# What a four-wire code gains from remembering its last word

Dear colleague,

Your four-wire group carries three data bits because eight four-bit words can be found that never make two adjacent wires switch in opposite directions. Eight is the maximum for a memoryless code. The assumption I examine here is the word "memoryless". If the encoder may look at the word now on the wires, the guaranteed choice grows from eight words to nine. That is too few for a fourth bit in every cycle, but blocks of three cycles can then carry ten bits instead of nine.

## Conventions

A word lists the logic levels of the wires from left to right, L for low and H for high. Numerical order of words means their order as binary numbers, with L read as 0 and H as 1. One word is sent per clock cycle, and all wires that change do so together. A transition is forbidden if, on some adjacent pair, one wire rises while the other falls. On that pair the levels go from LH to HL, or from HL to LH. Keeping the same word is allowed.

The electrical meaning follows from the charge a driver supplies. Let each wire have capacitance $C_g$ to ground and $C_c$ to each of its two neighbours, and let the outer wires of the group face grounded shields. When wire $i$ changes by $\Delta V_i$, its driver supplies

$$q_i=C_g\,\Delta V_i+\sum_{j}C_c\,(\Delta V_i-\Delta V_j),$$

where $j$ runs over the two neighbours. For a full swing $V$, a quiet neighbour contributes $C_cV$ and an opposing one $2C_cV$. The ban therefore lowers the largest possible charge from $(C_g+4C_c)V$ to $(C_g+2C_c)V$. Every code below obeys the same ban and so keeps the same bound.

The data are arbitrary: any sequence of data values may have to be sent. A memoryless code is a fixed set of words, the same in every cycle, with a fixed assignment of data values to words.

## Where the assumption enters

Suppose a memoryless code contains one word with LH at a certain boundary between wires and another with HL there. Since the data are arbitrary and the assignment ignores the past, the second word will have to follow the first for some data. That transition is forbidden. Hence, at each boundary, the whole code must do without LH or without HL.

This is the step that uses the absence of memory. It turns a condition on transitions into a condition on single words. The rest is counting.

Choose one banned pattern at each boundary. Let $W_m$ be the number of words on the first $m$ wires that respect the bans, with $z_m$ of them ending in L and $y_m$ ending in H. Now add a wire.

- If LH is banned at the new boundary, a new L can follow any word and a new H can follow only an H. Then $z_{m+1}=W_m$, $y_{m+1}=y_m$ and $W_{m+1}=W_m+y_m$.
- If HL is banned, the roles are exchanged. Then $y_{m+1}=W_m$, $z_{m+1}=z_m$ and $W_{m+1}=W_m+z_m$.

For $m\ge 2$, one of $z_m$ and $y_m$ equals $W_{m-1}$, and the other is no larger. Therefore

$$W_{m+1}\le W_m+W_{m-1},\qquad W_1=2,\quad W_2=3.$$

With Fibonacci numbers defined by $F(1)=F(2)=1$, induction gives $W_n\le F(n+2)$. Equality holds if each new wire adds the larger of the two counts. After a ban on LH the larger count is $z_m$, which is added by banning HL next. After a ban on HL the reverse holds. Alternating bans thus reach the bound.

For four wires the bound is $F(6)=8$. Banning LH at the first boundary, HL at the second and LH at the third leaves

$$\mathrm{LLLL},\;\mathrm{LLHL},\;\mathrm{LLHH},\;\mathrm{HLLL},\;\mathrm{HLHL},\;\mathrm{HLHH},\;\mathrm{HHHL},\;\mathrm{HHHH}.$$

These eight words carry your three bits, and any of them may follow any other.

## What memory makes possible

Consider LHLL and LLHL. The second wire falls and the third rises if one follows the other directly, so a memoryless code cannot contain both. An encoder that knows the present word can use both, since it can avoid the direct step. For instance, LHLL, LLLL, LLHL is an allowed sequence.

With memory, the question is no longer which words are mutually compatible. It is how many allowed successors each word has. Describe a transition by the set of wires that flip. It is forbidden exactly when two adjacent wires flip whose present levels differ. Adjacent wires at equal levels may flip together, because they then move in the same direction.

Exchanging L and H on all wires preserves this rule, and so does reading the wires from right to left. The sixteen words then fall into six classes:

| Class | Words |
|---|---|
| A | LLLL, HHHH |
| B | LLLH, LHHH, HLLL, HHHL |
| C | LLHH, HHLL |
| D | LLHL, LHLL, HLHH, HHLH |
| E | LHHL, HLLH |
| G | LHLH, HLHL |

Take LHLH as an example. All its neighbouring levels differ, so no two adjacent wires may flip. Eight flip sets remain, including the empty one. They lead to LHLH, HHLH, LLLH, LHHH, LHLL, HHHH, LLLL and HHLL. That is two words in A, two in B, one in C, two in D, none in E and one in G. The same enumeration for one word of each class gives the number of allowed successors:

| From | to A | to B | to C | to D | to E | to G | Total |
|---|---|---|---|---|---|---|---|
| A | 2 | 4 | 2 | 4 | 2 | 2 | 16 |
| B | 2 | 3 | 2 | 3 | 1 | 1 | 12 |
| C | 2 | 4 | 1 | 2 | 2 | 1 | 12 |
| D | 2 | 3 | 1 | 2 | 1 | 1 | 10 |
| E | 2 | 2 | 2 | 2 | 1 | 0 | 9 |
| G | 2 | 2 | 1 | 2 | 0 | 1 | 8 |

## The first correction: a ninth word

Let the encoder still send one data symbol per cycle, but let it consult the present word. It needs a set of permitted words such that each of them has at least $M$ allowed successors inside the set. Then a symbol with $M$ values can be sent in every cycle, whatever the past. The memoryless code has $M=8$.

**Nine is possible.** Remove the two words of class G. Subtracting the column "to G" from the totals leaves 14 successors for A, 11 for B, 11 for C, 9 for D and 9 for E. The smallest number is nine.

**Ten is impossible.** Suppose every permitted word had ten permitted successors.

1. Classes E and G have totals of nine and eight, so their words cannot be permitted.
2. Without E and G, a word of class D has at most $10-1-1=8$ permitted successors, so class D drops out too.
3. Only A, B and C remain. A word of class A then has at most $2+4+2=8$ permitted successors. No entry in any other row exceeds the entry of row A in the same column, so B and C have no more than eight either.

No permitted word is left. The first correction is therefore

$$M:\;8\;\longrightarrow\;9,\qquad \Delta r=\log_2\frac{9}{8},$$

which is 0.170 bit per cycle on top of three.

The encoder needs no elaborate table. It lists the permitted successors of the present word in numerical order and sends the one whose position equals the data symbol. If the wires now hold LHLL, the list is

$$\mathrm{LLLL},\;\mathrm{LLLH},\;\mathrm{LHLL},\;\mathrm{LHHL},\;\mathrm{LHHH},\;\mathrm{HHLL},\;\mathrm{HHLH},\;\mathrm{HHHL},\;\mathrm{HHHH}.$$

Symbol 5, counted from zero, sends HHLL, and only the first wire switches. The decoder knows the previous word, forms the same list and reads off the position.

A fourth bit in each cycle would need sixteen choices, and nine are available. In a single cycle the correction is thus worth no whole bit. To collect one, group several nine-valued symbols. A gain of one bit needs at least $1/\log_2(9/8)$ cycles, which is 5.88, so the shortest group has six cycles. Six symbols have $9^6$ = 531441 combinations, more than $2^{19}$ = 524288. Six cycles then carry 19 bits, where the memoryless code carries 18.

## Choosing several words at once

The encoder can do better by choosing a block of successive words together. Let $N_t(X)$ be the number of allowed sequences of $t$ further words when the present word belongs to class $X$. Splitting off the first of these words gives

$$N_t(X)=\sum_Y s_{XY}\,N_{t-1}(Y),\qquad N_0=1,$$

where $s_{XY}$ is the entry of the successor table in row $X$ and column $Y$. The results are:

| Present word in class | $N_1$ | $N_2$ | $N_3$ |
|---|---|---|---|
| A | 16 | 178 | 2066 |
| B | 12 | 139 | 1605 |
| C | 12 | 138 | 1598 |
| D | 10 | 117 | 1350 |
| E | 9 | 109 | 1253 |
| G | 8 | 96 | 1102 |

**Two cycles do not yield an extra bit.** Seven bits need $2^7$ = 128 continuations from every word on which a block can end. Classes D, E and G have fewer, so blocks would have to end in A, B or C. From a word of class A, the number of two-word sequences that end there is 104, which is too small. By the comparison of rows used above, B and C have no more.

**Three cycles do.** The smallest entry in the last column is 1102, and ten bits need $2^{10}$ = 1024. All sixteen words may now be used, and from each there are enough continuations. Encoder and decoder list the allowed three-word continuations of the last word of the previous block in numerical order. The ten data bits select one of the first $2^{10}$ entries. Every transition is allowed, including the one between blocks.

Three cycles are the shortest fixed block that gains a whole bit, provided that each block is decoded from its own words and the past alone. A one-cycle block fails because $M$ cannot exceed nine, and a two-cycle block fails by the count just given.

## The full size of the correction

How much could an encoder with unlimited memory and arbitrarily long blocks gain? Let $A$ be the sixteen-by-sixteen matrix with entry 1 for each allowed transition and 0 for each forbidden one. It is symmetric, since reversing a forbidden transition gives a forbidden one. Let $\lambda$ be its largest eigenvalue.

The number of allowed continuations of length $t$ from any given word is at most the sum of all entries of $A^t$. By the Perron–Frobenius theorem no eigenvalue of $A$ exceeds $\lambda$ in magnitude, so this sum is at most $16\lambda^t$.

For a lower bound, note that LLLL can be reached from every word in one step and can be followed by every word. The matrix is therefore irreducible, and the eigenvector $v$ belonging to $\lambda$ can be chosen with positive entries. Divide it by its largest entry, so that no entry exceeds 1. Applying $A^t$ to a vector of ones then gives at least as much, entry by entry, as applying it to the scaled $v$. Hence

$$\frac{v_{\min}}{v_{\max}}\,\lambda^t\;\le\;N_t\;\le\;16\,\lambda^t.$$

After taking the logarithm and dividing by $t$, both prefactors vanish as $t$ grows. The highest rate that blocks can approach is $\log_2\lambda$ bits per cycle. For your four wires $\lambda$ = 11.55, and the limit is 3.53 bits per cycle. The full correction to the memoryless three bits is 0.530 bit per cycle.

Taking the logarithm of the two bounds on $N_t$ and dividing by $t$ gives the two curves in the figure, drawn for the four-wire group against the block length $t$. Both close in on $\log_2\lambda$ = 3.53 bits per cycle, one from above and one from below. The points show $(\log_2 N_t)/t$ from the counts for one, two and three cycles, starting from a word of class A or G, and they lie between the bounds.

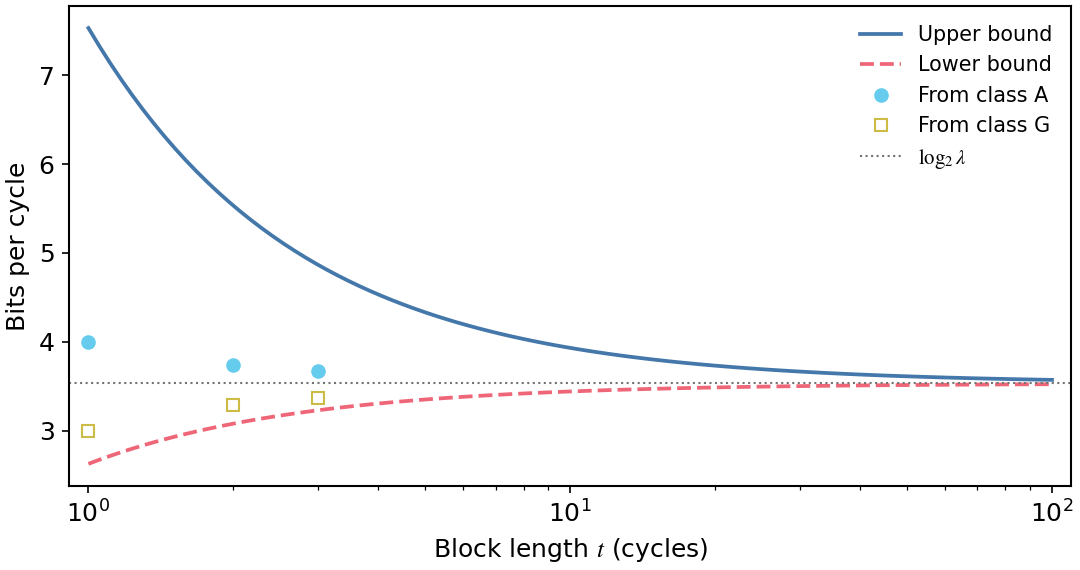

| Code on four wires | Bits | Cycles | Bits per cycle |
|---|---|---|---|
| Memoryless, eight words | 3 | 1 | 3 |
| Nine-valued symbols, grouped | 19 | 6 | 3.17 |
| Three-word blocks | 10 | 3 | 3.33 |
| Limit for any memory | – | – | 3.53 |

The three-word block already collects 63 percent of the full correction.

## What this means for your group of wires

If the interface must deliver a whole number of bits in every cycle, your figure of three stands even with memory. Four bits per cycle would require $\lambda\ge 16$, and $\lambda$ is smaller.

If the interface can collect data over three cycles, memory gives one extra bit per block on the same wires, under the same ban on opposite switching. The decoder must wait for the third word before it can look up the whole block.

Memory also changes how a reading error spreads. In the memoryless code, one misread word can spoil the three bits of its own cycle. In the three-word code it can spoil the ten bits of its own block. If it is the last word of that block, it can spoil the next ten as well, since the next list starts from it. A test of the two codes on the same lines should therefore count wrong data blocks as well as misread words.